# Electron-beam knock-on threshold

An electron displaces a lattice atom in one elastic collision if the recoil energy exceeds the displacement energy. Energy and momentum conservation bound the recoil energy, and the bound turns the displacement energy into a threshold for the electron's kinetic energy.

## Premises and conventions

The electron has rest mass $m$, kinetic energy $E>0$, total energy $W=E+mc^2$ and momentum $\mathbf p$ of magnitude $p$. The atom has rest mass $M>m$. "Energy" of the recoiling atom means its kinetic energy $T$, and its momentum is $\mathbf P$ of magnitude $P$. The derivation rests on four premises.

1. The atom is at rest before the collision, and during the collision it moves as a free particle.
2. The collision is elastic: one electron and one atom leave it, with unchanged rest masses, and no radiation is emitted.
3. The atom is displaced if and only if $T>E_d$. The displacement energy $E_d>0$ is the same for all recoil directions.
4. Displacement results from a single collision. Energy left by earlier collisions does not contribute.

The energy-momentum relations of the two particles are

$$
p^2c^2=W^2-m^2c^4=E(E+2mc^2),\qquad P^2c^2=(T+Mc^2)^2-M^2c^4=T(T+2Mc^2). \tag{1}
$$

## Recoil energy at a given recoil angle

Conservation of energy gives the outgoing electron the total energy $W-T$. Conservation of momentum gives it the momentum $\mathbf p-\mathbf P$. Its rest mass is still $m$, so

$$
(W-T)^2-|\mathbf p-\mathbf P|^2c^2=m^2c^4 .
$$

Let $\phi$ be the angle between the recoil momentum $\mathbf P$ and the incoming momentum $\mathbf p$. Expansion of the squares gives

$$
W^2-2WT+T^2-p^2c^2+2pPc^2\cos\phi-P^2c^2=m^2c^4 .
$$

By (1), $W^2-p^2c^2=m^2c^4$ and $T^2-P^2c^2=-2Mc^2T$. The terms $m^2c^4$ cancel, and what remains is

$$
pPc^2\cos\phi=T\,(W+Mc^2). \tag{2}
$$

For a recoil with $T>0$ the right side is positive. Hence $\cos\phi>0$: the atom recoils into the forward hemisphere.

Both sides of (2) are then positive, and squaring introduces no additional solution. With $P^2c^2$ from (1),

$$
p^2c^2\,T(T+2Mc^2)\cos^2\phi=T^2(W+Mc^2)^2 .
$$

Division by $T$ and collection of the terms in $T$ give

$$
T\left[(W+Mc^2)^2-p^2c^2\cos^2\phi\right]=2Mc^2\,p^2c^2\cos^2\phi .
$$

The bracket is positive because $W+Mc^2>W>pc$. Therefore

$$
T(\phi)=\frac{2Mc^2\,p^2c^2\cos^2\phi}{(W+Mc^2)^2-p^2c^2\cos^2\phi}. \tag{3}
$$

## The largest recoil energy

When $\cos^2\phi$ grows, the numerator of (3) grows and the denominator falls. The recoil energy is therefore largest at $\phi=0$. There the denominator becomes

$$
D=(W+Mc^2)^2-p^2c^2=m^2c^4+M^2c^4+2WMc^2,
$$

where $W^2-p^2c^2=m^2c^4$ was used. The maximum is

$$
T_m=\frac{2Mc^2\,p^2c^2}{D}
=\frac{2Mc^2\,E(E+2mc^2)}{(M+m)^2c^4+2Mc^2E}. \tag{4}
$$

The second form follows from $W=E+mc^2$, which turns $D$ into $(M+m)^2c^4+2Mc^2E$.

The energy-momentum relation of the outgoing electron contains the square of $W-T$. It remains to be shown that $W-T$ itself is positive, so that the solution describes an electron. At the largest recoil energy,

$$
(W-T_m)D=W(m^2+M^2)c^4+2Mc^2W^2-2Mc^2(W^2-m^2c^4)
$$

$$
=W(m^2+M^2)c^4+2Mm^2c^6>0 .
$$

Since $T(\phi)\le T_m$, the outgoing energy is positive at every recoil angle with $\cos\phi>0$. The value $T_m$ is thus kinematically attainable.

The electron's motion after this collision also follows. Equation (2) at $\phi=0$, with (4), gives

$$
P=\frac{T_m(W+Mc^2)}{pc^2}=\frac{2Mc^2(W+Mc^2)}{D}\,p .
$$

The component of the outgoing electron's momentum along the incoming direction is

$$
p-P=\frac{D-2Mc^2W-2M^2c^4}{D}\,p=-\frac{(M^2-m^2)c^4}{D}\,p .
$$

It is negative because $M>m$. The largest transfer therefore belongs to a head-on collision in which the electron is scattered straight back.

## The threshold at finite mass ratio

Three dimensionless quantities simplify the displacement condition:

$$
\gamma=\frac{W}{mc^2}=1+\frac{E}{mc^2},\qquad
\mu=\frac mM,\qquad
u=\frac{ME_d}{2m^2c^2}. \tag{5}
$$

With $p^2c^2=m^2c^4(\gamma^2-1)$ and $D=M^2c^4(1+\mu^2+2\mu\gamma)$, equation (4) becomes

$$
T_m=\frac{2m^2c^2}{M}\;\frac{\gamma^2-1}{1+\mu^2+2\mu\gamma}. \tag{6}
$$

The definition of $u$ reads $E_d=(2m^2c^2/M)\,u$. The prefactors in the condition $T_m>E_d$ cancel, leaving

$$
\frac{\gamma^2-1}{1+\mu^2+2\mu\gamma}>u .
$$

The denominator is positive, so multiplication by it preserves the inequality:

$$
\gamma^2-2\mu u\,\gamma-(1+u+\mu^2u)>0. \tag{7}
$$

The quadratic on the left has a positive leading coefficient and a negative constant term. It has one negative and one positive root. Since $\gamma>0$, inequality (7) holds if and only if $\gamma$ exceeds the positive root

$$
\gamma_*=\mu u+\sqrt{\mu^2u^2+1+u+\mu^2u} .
$$

The radicand factorises, because $(1+u)(1+\mu^2u)=1+u+\mu^2u+\mu^2u^2$. Hence

$$
\gamma_*=\mu u+\sqrt{(1+u)(1+\mu^2u)},\qquad E_*=mc^2(\gamma_*-1). \tag{8}
$$

Under the four premises, a collision that displaces the atom is kinematically possible if and only if $E>E_*$.

The energy $E$ in this condition is the electron's kinetic energy at the collision. If the electron gains no kinetic energy on its way through the solid, its energy on entry is at least as large. The entry energy must then exceed $E_*$ as well.

## Neglecting the mass ratio

To neglect $m/M$ means to take $\mu\to0$ while $\gamma$ and $u$ stay fixed. Fixed $\gamma$ keeps the electron's motion fully relativistic. Fixed $u$ keeps the displacement energy in a fixed ratio to the scale $2m^2c^2/M$ of the recoil energy in (6).

In this limit the denominator in (6) tends to one. With $\gamma^2-1=E(E+2mc^2)/(m^2c^4)$, the leading form of the largest recoil energy is

$$
T_m^{(0)}=\frac{2E(E+2mc^2)}{Mc^2}. \tag{9}
$$

The condition $T_m^{(0)}>E_d$ reads

$$
E^2+2mc^2E>\frac{Mc^2E_d}{2} .
$$

Adding $m^2c^4$ to both sides completes the square:

$$
(E+mc^2)^2>m^2c^4+\frac{Mc^2E_d}{2}
=m^2c^4\left(1+\frac{ME_d}{2m^2c^2}\right).
$$

Both $E+mc^2$ and the square root of the right side are positive, so taking the positive root preserves the inequality. The result is

$$
\boxed{\,E>E_{\mathrm{th}}=mc^2\left[\sqrt{1+\frac{ME_d}{2m^2c^2}}-1\right].\,} \tag{10}
$$

Equation (8) gives the same threshold, since $\gamma_*\to\sqrt{1+u}$ as $\mu\to0$.

## The correction from the finite mass ratio

The difference between the two thresholds follows from (8) and (10):

$$
\frac{E_*-E_{\mathrm{th}}}{mc^2}
=\mu u+\sqrt{1+u}\left(\sqrt{1+\mu^2u}-1\right). \tag{11}
$$

Both terms on the right are positive for $\mu>0$, so $E_*>E_{\mathrm{th}}$. An electron that can displace the atom at finite mass ratio therefore also satisfies (10). The boxed inequality remains a necessary condition when $m/M$ is retained.

For small $\mu$ at fixed $u$, the second term in (11) is of order $\mu^2$. The first term gives

$$
mc^2\mu u=mc^2\,\frac mM\,\frac{ME_d}{2m^2c^2}=\frac{E_d}{2} .
$$

The first correction to the threshold is thus half the displacement energy:

$$
E_*=E_{\mathrm{th}}+\frac{E_d}{2}+mc^2\,O(\mu^2). \tag{12}
$$

## The slow-electron form

Multiplication and division of (10) by $\sqrt{1+u}+1$ give

$$
E_{\mathrm{th}}=\frac{mc^2u}{\sqrt{1+u}+1}
=\frac{ME_d}{2m}\,\frac{1}{\sqrt{1+u}+1}. \tag{13}
$$

As $u\to0$, the last fraction tends to $1/2$, and the threshold approaches

$$
E_{\mathrm{nr}}=\frac{ME_d}{4m} .
$$

This agrees with (9) for $E\ll mc^2$, where $T_m^{(0)}$ approaches $4mE/M$. For every $u>0$ the denominator $\sqrt{1+u}+1$ exceeds two, so $E_{\mathrm{th}}<E_{\mathrm{nr}}$. Relativistic kinematics lowers the threshold because, by (1), the squared momentum $p^2=2mE+E^2/c^2$ exceeds the nonrelativistic value $2mE$ at the same kinetic energy.

## Recoil directions above threshold

Equation (3) also determines which recoil directions lead to displacement. In the variables (5),

$$
T(\phi)=\frac{2m^2c^2}{M}\,
\frac{(\gamma^2-1)\cos^2\phi}{(1+\mu\gamma)^2-\mu^2(\gamma^2-1)\cos^2\phi}.
$$

For $\mu\to0$ at fixed $\gamma$, the second denominator tends to one. The recoil energy then takes the form

$$
T^{(0)}(\phi)=T_m^{(0)}\cos^2\phi . \tag{14}
$$

When $T_m^{(0)}>E_d$, the condition $T^{(0)}(\phi)>E_d$ selects the cone

$$
0\le\phi<\phi_d,\qquad
\cos\phi_d=\sqrt{\frac{E_d}{T_m^{(0)}}}. \tag{15}
$$

The cone closes as $E$ approaches $E_{\mathrm{th}}$ from above, because $T_m^{(0)}$ then approaches $E_d$.

## Numerical illustration: a silicon lamella

Consider a silicon lamella in a transmission electron microscope with a beam of kinetic energy 200 keV. The struck atom is $^{28}\mathrm{Si}$ with mass 27.977 amu. The model uses an assumed displacement energy of 15 eV, so the thresholds and recoil angles below are results of this model.

The electron's rest energy is 511.0 keV. The dimensionless parameter in (5) is $u=$ 0.7485. Equation (10) then gives

$E_{\mathrm{th}}=$ 164.7 keV.

The finite-mass formula (8) raises this threshold by 7.50 eV, in agreement with the correction $E_d/2$ in (12). The slow-electron formula would give 191.2 keV, which lies above the relativistic threshold.

The beam energy exceeds both $E_{\mathrm{th}}$ and $E_*$, so a single collision can displace the atom in this model. By (9), the largest recoil energy is 18.8 eV. By (15), the recoils that cause displacement lie within 26.6 degrees of the electron's direction just before the collision.

The plot below shows the threshold (10) and its slow-electron form as functions of the displacement energy, with the atomic mass held at that of $^{28}\mathrm{Si}$. The two curves merge at small $E_d$ and separate as it grows, with the slow-electron form lying higher. The relativistic threshold reaches the beam energy of 200 keV at $E_d=$ 18.8 eV, which is the largest recoil energy found from (9).

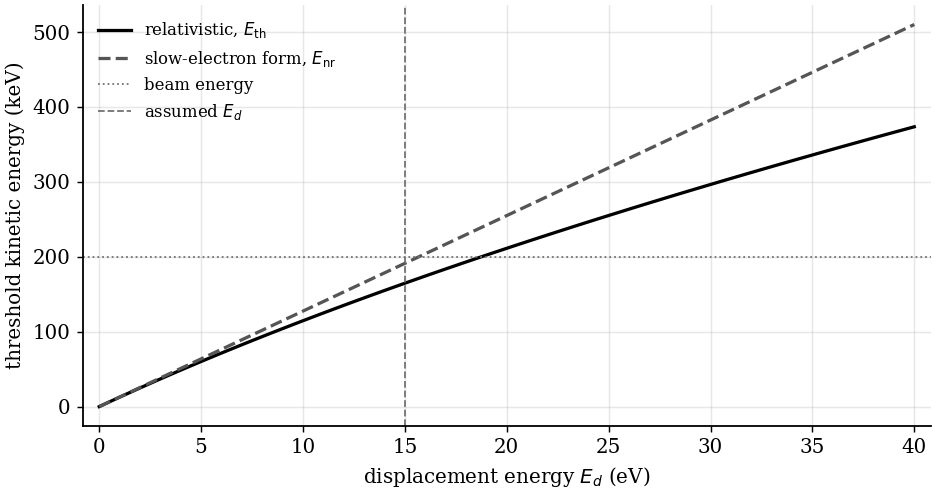

